# Quasienergies in the limit of slow driving

## Premises and conventions

A closed quantum system with a Hilbert space of finite dimension obeys $i\hbar\,\partial_t\psi=H\psi$. We make three assumptions.

1. The Hamiltonian depends on time through the phase $\theta=\omega t$, and $H(\theta)$ is smooth, Hermitian and $2\pi$-periodic. The period in time is $T=2\pi/\omega$.
2. The function $H(\theta)$ is held fixed as $\omega\to0$.
3. The instantaneous eigenvalues $E_n(\theta)$ are nondegenerate at every $\theta$.

A prime denotes $d/d\theta$, and an overbar denotes the mean over one period. Matrices are measured by the Frobenius norm, $\|X\|^2=\sum_{mn}|X_{mn}|^2$, which is submultiplicative and is unchanged when $X$ is multiplied by a unitary matrix.

Let $U(t,t_0)$ be the propagator. The unitary operator $U(T,0)$ has orthonormal eigenvectors, and we write its eigenvalues as $e^{-i\varepsilon T/\hbar}$. Periodicity gives $U(t+T,T)=U(t,0)$, so a solution that starts in one of these eigenvectors has the Floquet form

$$\psi(t)=e^{-i\varepsilon t/\hbar}u(t),\qquad u(t+T)=u(t).\tag{1}$$

The quasienergy $\varepsilon$ is defined modulo $\hbar\omega$. Since this interval shrinks with $\omega$, locating $\varepsilon$ within it requires the phase $\varepsilon T/\hbar$ with an error that vanishes as $\omega\to0$. Both the part of the phase that grows as $1/\omega$ and the part that stays finite must therefore be found.

## Evolution in the instantaneous basis

By premises 1 and 3, the normalized eigenvectors defined by $H|n(\theta)\rangle=E_n|n(\theta)\rangle$ can be chosen smooth and $2\pi$-periodic. We make this choice and define

$$A_n=i\langle n|n'\rangle,\qquad \gamma_n=\int_0^{2\pi}A_n\,d\theta .\tag{2}$$

Differentiating $\langle n|n\rangle=1$ shows that $\langle n|n'\rangle$ is imaginary, so $A_n$ is real. The number $\gamma_n$ is the Berry phase of level $n$, and it does not depend on $\omega$. Any other periodic choice has the form $e^{i\xi(\theta)}|n\rangle$, where $\xi$ advances by $2\pi j$ per cycle with integer $j$. This replaces $A_n$ by $A_n-\xi'$ and $\gamma_n$ by $\gamma_n-2\pi j$, so the Berry phase is defined modulo $2\pi$.

Introduce the accumulated quantities

$$\phi_n(\theta)=\frac1\hbar\int_0^\theta E_n\,d\theta_1,\qquad g_n(\theta)=\int_0^\theta A_n\,d\theta_1,$$

and expand an arbitrary solution as

$$\psi=\sum_n c_n(\theta)\,e^{-i\phi_n/\omega+ig_n}\,|n(\theta)\rangle .\tag{3}$$

Insert this into $i\hbar\omega\,\psi'=H\psi$ and project on $\langle m|$. The derivative of $\phi_m$ cancels the energy $E_m$. The derivative of $g_m$ cancels the diagonal term $\langle m|m'\rangle=-iA_m$. What remains is

$$c_m'=-\sum_{n\ne m}M_{mn}c_n,\qquad M_{mn}=G_{mn}\,e^{i(\phi_m-\phi_n)/\omega},\tag{4}$$

where $G_{mn}=\langle m|n'\rangle e^{i(g_n-g_m)}$ is independent of $\omega$. With $M_{nn}=0$, the solution is $c(\theta)=C(\theta)c(0)$, where $C'=-MC$ and $C(0)=1$. The matrix $C$ is unitary, because it expresses a unitary evolution in orthonormal bases.

## A bound on the departure from adiabatic motion

The moduli of the elements of $M$ do not decrease with $\omega$, but their phases oscillate ever faster. An integration by parts turns this into a bound. Put $\omega_{mn}=(E_m-E_n)/\hbar$, which by premise 3 has no zero for $m\ne n$, and define two matrices with vanishing diagonals:

$$B_{mn}=\frac{G_{mn}}{i\omega_{mn}}\,e^{i(\phi_m-\phi_n)/\omega},\qquad D_{mn}=\left(\frac{G_{mn}}{i\omega_{mn}}\right)'e^{i(\phi_m-\phi_n)/\omega}.$$

Differentiation gives $B'=D+M/\omega$, that is, $M=\omega(B'-D)$. Integrate $C'=-MC$ from $0$ to $\theta$, integrate the term $B'C$ by parts, and use $C'=-MC$ once more:

$$C(\theta)-1=-\omega\,\big[BC\big]_0^\theta+\omega\int_0^\theta(D-BM)\,C\,d\theta_1 .$$

The unitary factors $C$ drop out of the norms. For $0\le\theta\le2\pi$ it follows that

$$\|C(\theta)-1\|\le\omega\Lambda,\qquad \Lambda=2\max_\theta\|B\|+\int_0^{2\pi}\big(\|D\|+\|B\|\,\|M\|\big)\,d\theta .\tag{5}$$

The norms involve the moduli of the matrix elements, from which the oscillating factors disappear. By premise 2, $\Lambda$ is therefore a finite time independent of $\omega$. Equation (5) is the adiabatic theorem with an explicit error bound.

## The quasienergies

Set $\theta=2\pi$ in Eq. (3). Since $|n(2\pi)\rangle=|n(0)\rangle$, the one-period propagator in the basis $|n(0)\rangle$ is $U(T,0)=U_0\,C(2\pi)$, where $U_0$ is diagonal with elements

$$\mu_n=\exp\left(-\frac i\hbar\int_0^TE_n\,dt+i\gamma_n\right).$$

Equation (5) gives $\|U(T,0)-U_0\|\le\omega\Lambda$. The Hoffman–Wielandt theorem states that the eigenvalues of two normal matrices can be paired so that the sum of their squared distances does not exceed the squared Frobenius norm of the difference of the matrices. Unitary matrices are normal. The eigenvalues $\lambda_n$ of $U(T,0)$ can thus be labelled so that $|\lambda_n-\mu_n|\le\omega\Lambda$.

Write $\lambda_n=\mu_ne^{-i\delta_n}$ with $|\delta_n|\le\pi$. The distance between the two numbers is $2|\sin(\delta_n/2)|\ge2|\delta_n|/\pi$, so $|\delta_n|\le\pi\omega\Lambda/2$. Comparison with $\lambda_n=e^{-i\varepsilon_nT/\hbar}$ yields

$$\boxed{\;\varepsilon_nT=\int_0^TE_n\,dt-\hbar\gamma_n+O(\omega)\pmod{2\pi\hbar}\;}\tag{6}$$

or, after division by $T$,

$$\varepsilon_n=\overline{E}_n-\frac{\hbar\omega}{2\pi}\gamma_n+r_n\pmod{\hbar\omega},\qquad |r_n|\le\frac{\hbar\omega^2\Lambda}{4}.\tag{7}$$

The leading term is the mean instantaneous energy, and the Berry phase fixes the term linear in $\omega$. Changing $\gamma_n$ by a multiple of $2\pi$ shifts $\varepsilon_n$ by a multiple of $\hbar\omega$, so the result does not depend on the choice of periodic eigenvectors.

The bound on $r_n$ holds even when two of the $\mu_n$ coincide, but the Floquet states are sensitive to such a coincidence. Let $v$ be a normalized eigenvector belonging to $\lambda_n$. The $m$th component of $(U_0-\lambda_n)v=[U_0-U(T,0)]v$ gives $|\mu_m-\lambda_n|\,|v_m|\le\omega\Lambda$. By the triangle inequality,

$$|v_m|\le\frac{\omega\Lambda}{|\mu_m-\mu_n|-\omega\Lambda}$$

whenever the denominator is positive. The Floquet state at $t=0$ therefore tends to $|n(0)\rangle$ if $\mu_n$ stays a finite distance from the other $\mu_m$. A finite admixture of level $m$ requires $|\mu_m-\mu_n|=O(\omega)$, or

$$\overline{E}_m-\overline{E}_n-\frac{\hbar\omega}{2\pi}(\gamma_m-\gamma_n)=q\hbar\omega+O(\omega^2)\tag{8}$$

with integer $q$. This is a necessary condition for resonance.

## A check of the Berry term

Let $\sigma_x,\sigma_y,\sigma_z$ be the Pauli matrices, let $\omega_0$ and $W$ be positive, and put $\Omega_1=\sqrt{\omega_0^2+4W^2}$. The rotating-field Hamiltonian

$$H=\tfrac12\hbar\omega_0\sigma_z+\hbar W(\sigma_x\cos\theta+\sigma_y\sin\theta)$$

has the constant upper eigenvalue $\hbar\Omega_1/2$. Its periodic eigenvector has the components $\cos(\chi_1/2)$ and $e^{i\theta}\sin(\chi_1/2)$, where $\cos\chi_1=\omega_0/\Omega_1$. Equation (2) gives $A_+=-\sin^2(\chi_1/2)$ and $\gamma_+=-\pi(1-\cos\chi_1)$.

The same problem can be solved in closed form. The substitution $\psi=e^{-i\theta\sigma_z/2}\tilde\psi$ gives $\tilde\psi$ the constant Hamiltonian $\tfrac12\hbar(\omega_0-\omega)\sigma_z+\hbar W\sigma_x$. After one period the prefactor equals $-1$, which adds $\hbar\omega/2$ to the quasienergy. Hence

$$\varepsilon_+=\frac{\hbar\omega}{2}+\frac\hbar2\sqrt{(\omega_0-\omega)^2+4W^2}=\frac{\hbar\Omega_1}{2}+\frac{\hbar\omega}{2}(1-\cos\chi_1)+O(\omega^2).$$

The linear term equals $-\hbar\omega\gamma_+/2\pi$, in agreement with Eq. (7) in sign and magnitude.

## The linearly driven two-level system

From here on the Hamiltonian is

$$H=\tfrac12\hbar\omega_0\sigma_z+\hbar W\cos\theta\,\sigma_x=\tfrac12\hbar\Omega\,(\sigma_z\cos\chi+\sigma_x\sin\chi),\tag{9}$$

where

$$\Omega(\theta)=\sqrt{\omega_0^2+4W^2\cos^2\theta},\qquad \tan\chi=\frac{2W\cos\theta}{\omega_0},\qquad|\chi|<\frac\pi2 .$$

The eigenvalues are $E_\pm=\pm\hbar\Omega/2$. Their difference is at least $\hbar\omega_0$, so premise 3 holds. The eigenvectors are the columns of $R=e^{-i\chi\sigma_y/2}$:

$$|+\rangle=\begin{pmatrix}\cos(\chi/2)\\ \sin(\chi/2)\end{pmatrix},\qquad|-\rangle=\begin{pmatrix}-\sin(\chi/2)\\ \cos(\chi/2)\end{pmatrix}.$$

They are periodic because $\chi$ returns to its initial value. They are also real, so the imaginary quantity $\langle n|n'\rangle$ vanishes and $\gamma_\pm=0$.

To average the energy, use $\cos^2\theta=1-\sin^2\theta$ to write

$$\Omega=\Omega_1\,d(\theta),\qquad d(\theta)=\sqrt{1-k^2\sin^2\theta},\qquad k^2=\frac{4W^2}{\omega_0^2+4W^2}.$$

The complete elliptic integrals of modulus $k$ are $\mathrm E(k)=\int_0^{\pi/2}d(\theta)\,d\theta$ and $\mathrm K(k)=\int_0^{\pi/2}d(\theta)^{-1}d\theta$. The four quarter periods contribute equally to the mean, so $\overline\Omega=(2/\pi)\Omega_1\mathrm E(k)$. Equation (7) becomes

$$\boxed{\;\varepsilon_\pm=\pm\overline E+O(\omega^2)\pmod{\hbar\omega},\qquad\overline E=\frac\hbar\pi\sqrt{\omega_0^2+4W^2}\;\mathrm E(k)\;}\tag{10}$$

For weak driving, $\mathrm E(k)=\tfrac\pi2(1-k^2/4+\dots)$ gives $\overline E=\hbar\omega_0/2+\hbar W^2/2\omega_0+O(W^4)$. For $W/\omega_0\to\infty$, the value $\mathrm E(1)=1$ gives $\overline E\sim2\hbar W/\pi$.

### The term of second order

Put $\psi=R\tilde\psi$. Since $R$ is periodic, $\tilde\psi$ has the same quasienergies as $\psi$. Its Hamiltonian is

$$\tilde H=R^\dagger HR-i\hbar\omega R^\dagger R'=\tfrac12\hbar\,(\Omega\sigma_z-\omega\chi'\sigma_y),\qquad\chi'=-\frac{2W\omega_0\sin\theta}{\Omega^2}.$$

The eigenvalues of $\tilde H$ are $\pm\tfrac12\hbar\sqrt{\Omega^2+\omega^2\chi'^2}$. Its eigenvectors are the columns of $e^{-i\eta\sigma_x/2}$, with $\tan\eta=\omega\chi'/\Omega$ and $|\eta|<\pi/2$. They are periodic, and their Berry phases vanish because $\sigma_x$ has no diagonal elements.

The inequalities (5) and (7) were derived at fixed $\omega$, so they apply to $\tilde H$ with its own $\Lambda$. The coupling $G_{mn}$ now equals $-i\eta'/2$. Both it and its derivative are $O(\omega)$, while the level spacing remains at least $\hbar\omega_0$. Hence $\Lambda=O(\omega)$, and the remainder in Eq. (7) is $O(\omega^3)$. Expanding the square root gives

$$\varepsilon_\pm=\pm(\overline E+\varepsilon_2)+O(\omega^3),\qquad\varepsilon_2=\frac{\hbar\omega^2}{4}\,\overline{\chi'^2/\Omega}=\hbar\omega^2W^2\omega_0^2\;\overline{\sin^2\theta/\Omega^5}.$$

To evaluate the mean, differentiate the standard identity $\int_0^{\pi/2}d(\theta)^{-3}d\theta=\mathrm E/(1-k^2)$ with respect to $k^2$, using $d\mathrm E/d(k^2)=(\mathrm E-\mathrm K)/2k^2$:

$$\int_0^{\pi/2}\frac{\sin^2\theta}{d(\theta)^5}\,d\theta=\frac{(1+k^2)\mathrm E-(1-k^2)\mathrm K}{3k^2(1-k^2)^2}.$$

With $W^2=k^2\Omega_1^2/4$ and $\omega_0^2=(1-k^2)\Omega_1^2$, the result is

$$\varepsilon_2=\frac{\hbar\omega^2}{6\pi\Omega_1}\,\frac{(1+k^2)\mathrm E(k)-(1-k^2)\mathrm K(k)}{1-k^2}.\tag{11}$$

## Resonances at odd multiples of the drive frequency

Condition (8) now reads $2\overline E=q\hbar\omega+O(\omega^2)$. A symmetry separates even from odd $q$. The Hamiltonian (9) satisfies $H(\theta+\pi)=\sigma_zH(\theta)\sigma_z$, so $U(T,T/2)=\sigma_zU(T/2,0)\sigma_z$ and

$$U(T,0)=Q^2,\qquad Q=\sigma_zU(T/2,0).$$

Because $H$ is traceless and $\det R=1$, the matrix $V_{mn}=\langle m(\pi)|U(T/2,0)|n(0)\rangle$ is unitary with unit determinant. It can be written as

$$V=\begin{pmatrix}\sqrt{1-P}\,e^{-i\zeta}&b\\-b^*&\sqrt{1-P}\,e^{i\zeta}\end{pmatrix},\qquad|b|^2=P,$$

where $P$ is the probability of a transition between the instantaneous levels in half a period. The angle $\eta$ vanishes at $\theta=0$ and $\theta=\pi$, and the eigenvalues of $\tilde H$ have period $\pi$. Applying Eq. (5) to $\tilde H$ over half a period therefore gives

$$\zeta=\frac{\pi(\overline E+\varepsilon_2)}{\hbar\omega}+O(\omega^2),\qquad\sqrt P=O(\omega^2).\tag{12}$$

Since $\chi(\pi)=-\chi(0)$, we have $\sigma_z|\pm(0)\rangle=\pm|\pm(\pi)\rangle$. In the basis $|\pm(0)\rangle$ the matrix $Q$ is thus $V$ with the sign of its second row reversed. Its determinant is $-1$ and its trace is $-2i\sqrt{1-P}\sin\zeta$. Its eigenvalues can be written as $e^{-i\pi\varepsilon/\hbar\omega}$ and $-e^{i\pi\varepsilon/\hbar\omega}$, whose squares belong to the quasienergies $\pm\varepsilon$. Equating their sum to the trace gives

$$\sin\frac{\pi\varepsilon}{\hbar\omega}=\sqrt{1-P}\,\sin\zeta .\tag{13}$$

The same matrix determines the transition probability. The matrix $iQ$ has unit determinant and trace $2\cos\alpha$, where $\cos\alpha=\sqrt{1-P}\sin\zeta$. By the Cayley–Hamilton theorem and induction,

$$(iQ)^s=\frac{\sin s\alpha}{\sin\alpha}\,iQ-\frac{\sin(s-1)\alpha}{\sin\alpha}.$$

Take $s=2\nu$ and square the modulus of an off-diagonal element. A system prepared in $|-(0)\rangle$ is found in $|+(0)\rangle$ after $\nu$ periods with probability

$$P_\nu=\frac{P\,\sin^22\nu\alpha}{P+(1-P)\cos^2\zeta}.\tag{14}$$

**Even $q$.** When $\zeta$ is a multiple of $\pi$, the eigenvalues of $Q$ are $+1$ and $-1$, so $U(T,0)=1$. The two quasienergies cross modulo $\hbar\omega$, and $P_\nu=0$ whatever the value of $P$. The transition amplitudes of successive half periods cancel.

**Odd $q$.** When $\zeta=(p+\tfrac12)\pi$ with integer $p$, Eq. (13) gives $|\cos(\pi\varepsilon/\hbar\omega)|=\sqrt P$, and Eq. (14) has $\sin\alpha=\sqrt P$. For $P<1/2$, the separation $\Delta$ of the two quasienergies modulo $\hbar\omega$ and the transition probability are

$$\Delta=\frac{2\hbar\omega}{\pi}\arcsin\sqrt P,\qquad P_\nu=\sin^2\frac{\nu T\Delta}{2\hbar}.\tag{15}$$

The population follows an oscillation of unit amplitude, provided that $P\ne0$.

To prove that $P\ne0$ at these points, consider an eigenvector of $Q$ with eigenvalue $e^{-i\pi\varepsilon/\hbar\omega}$. The periodic function $u$ that it generates through Eq. (1) satisfies $\sigma_zu(t+T/2)=u(t)$. Its Fourier component proportional to $e^{il\omega t}$ is therefore an amplitude $u_l$ times the eigenvector of $\sigma_z$ with eigenvalue $(-1)^l$. The Schrödinger equation becomes

$$\left[l\hbar\omega+\tfrac12(-1)^l\hbar\omega_0\right]u_l+\tfrac12\hbar W\,(u_{l-1}+u_{l+1})=\varepsilon\,u_l .\tag{16}$$

For two solutions $u_l$ and $v_l$ with the same $\varepsilon$ and $W\ne0$, this recurrence makes $u_lv_{l+1}-u_{l+1}v_l$ independent of $l$. For normalizable solutions that constant is zero, so they are proportional. If $P$ vanished at $\zeta=(p+\tfrac12)\pi$, however, $Q$ would be a multiple of the unit matrix and would supply two independent solutions. Hence $P>0$, and the crossing is avoided.

Combining these results with Eq. (12), the resonances lie at $2(\overline E+\varepsilon_2)=(2p+1)\hbar\omega+O(\omega^3)$. To leading order,

$$\boxed{\;2\overline E=\frac{2\hbar}{\pi}\sqrt{\omega_0^2+4W^2}\;\mathrm E(k)=(2p+1)\hbar\omega\;}\tag{17}$$

The error terms refer to $\omega\to0$ at fixed positive $\omega_0$ and $W$, so that $p$ grows as $1/\omega$. The restriction to odd multiples rests on the half-period symmetry of Eq. (9).

## Illustration: a flux qubit driven at 100 MHz

Model a flux qubit as a closed system of two states with circulating currents $\pm I_p$, coupled by a tunnelling matrix element $\hbar\omega_0/2$. A flux $\Phi_a\cos\omega t$, measured from the point where the two current states are degenerate, shifts their energies by $\pm I_p\Phi_a\cos\omega t$. In the basis of their symmetric and antisymmetric combinations the Hamiltonian is Eq. (9), with $\hbar W=I_p\Phi_a$.

The drive frequency is $\omega/2\pi$ = 100 MHz. We assume $\omega_0/2\pi$ = 1000 MHz, $W/2\pi$ = 1000 MHz and $I_p$ = 300 nA, and the results below belong to this model. The flux amplitude is then 0.00107 times the flux quantum $h/2e$.

With $k^2$ = 0.800 and $\mathrm E(k)$ = 1.1785, Eq. (10) gives $\overline E/h$ = 838.80 MHz. Equation (11) adds $\varepsilon_2/h$ = 1.98 MHz, for a sum of 840.79 MHz. For comparison, we diagonalize the tridiagonal matrix of Eq. (16), keeping $|l|\le$ 30. Its eigenvalue nearest to $\overline E$ is $\varepsilon/h$ = 840.82 MHz. The second-order term accounts for the difference from Eq. (10) to within a tenth of its own size.

The ratio $2\overline E/\hbar\omega$ = 16.78 lies between 16 and 17. Lowering the amplitude therefore leads to a crossing at $q=16$, and raising it leads to the resonance $q=17$, or $p=8$. To locate them from Eq. (16), we evaluate the eigenvalues at the second-order estimate of $W/2\pi$ and 1 MHz to either side. The crossing follows by linear interpolation of $\varepsilon-8\hbar\omega$ between the outer points, where it has opposite signs. The resonance is the minimum of a parabola through the three squared separations.

| Method | $W/2\pi$ at $q=16$ (MHz) | $W/2\pi$ at $q=17$ (MHz) |
|---|---|---|
| $2\overline E=q\hbar\omega$ | 924.1 | 1021.6 |
| $2(\overline E+\varepsilon_2)=q\hbar\omega$ | 920.5 | 1017.7 |
| Eigenvalues of Eq. (16) | 920.4 | 1017.5 |

Treating $P$ as constant across the resonance, we identify the minimum separation with $\Delta$ and find $\Delta/h$ = 1.50 MHz. By Eq. (15) this corresponds to a transition probability $P$ = 5.5 × 10⁻⁴ per half period. At $q=17$ the amplitudes of successive half periods add, and the population of the upper level reaches its first maximum near $t=\pi\hbar/\Delta$ = 334 ns, after about 33 periods of the drive.

A rounded minimum of height $\Delta/h$ = 1.50 MHz marks the avoided crossing at $q=17$ when the separation of the quasienergies from Eq. (16) is plotted against $W/2\pi$, with $\omega/2\pi$ = 100 MHz and $\omega_0/2\pi$ = 1000 MHz held fixed. The second-order estimate follows this curve on both flanks and locates the minimum, but falls to zero there. The leading-order estimate of Eq. (17) also misses the gap and places the resonance about 4.0 MHz too high.

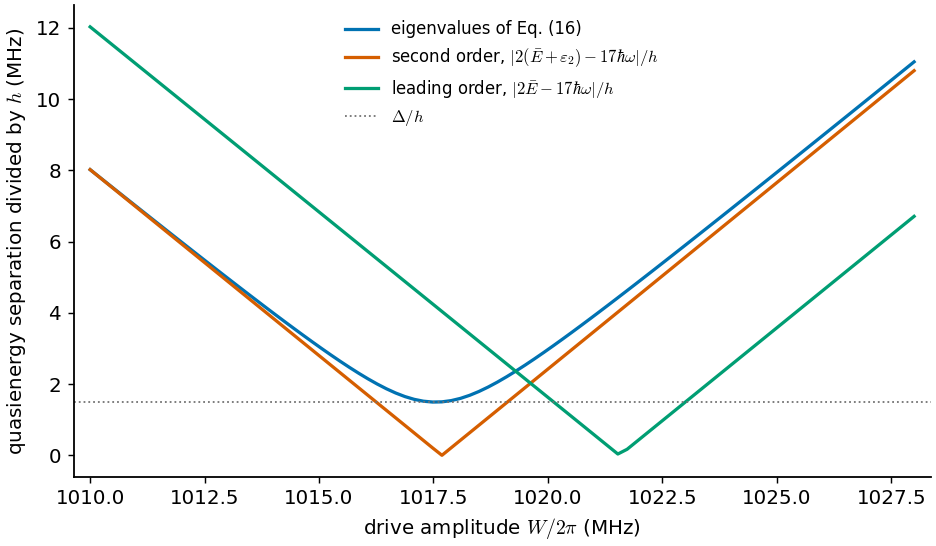

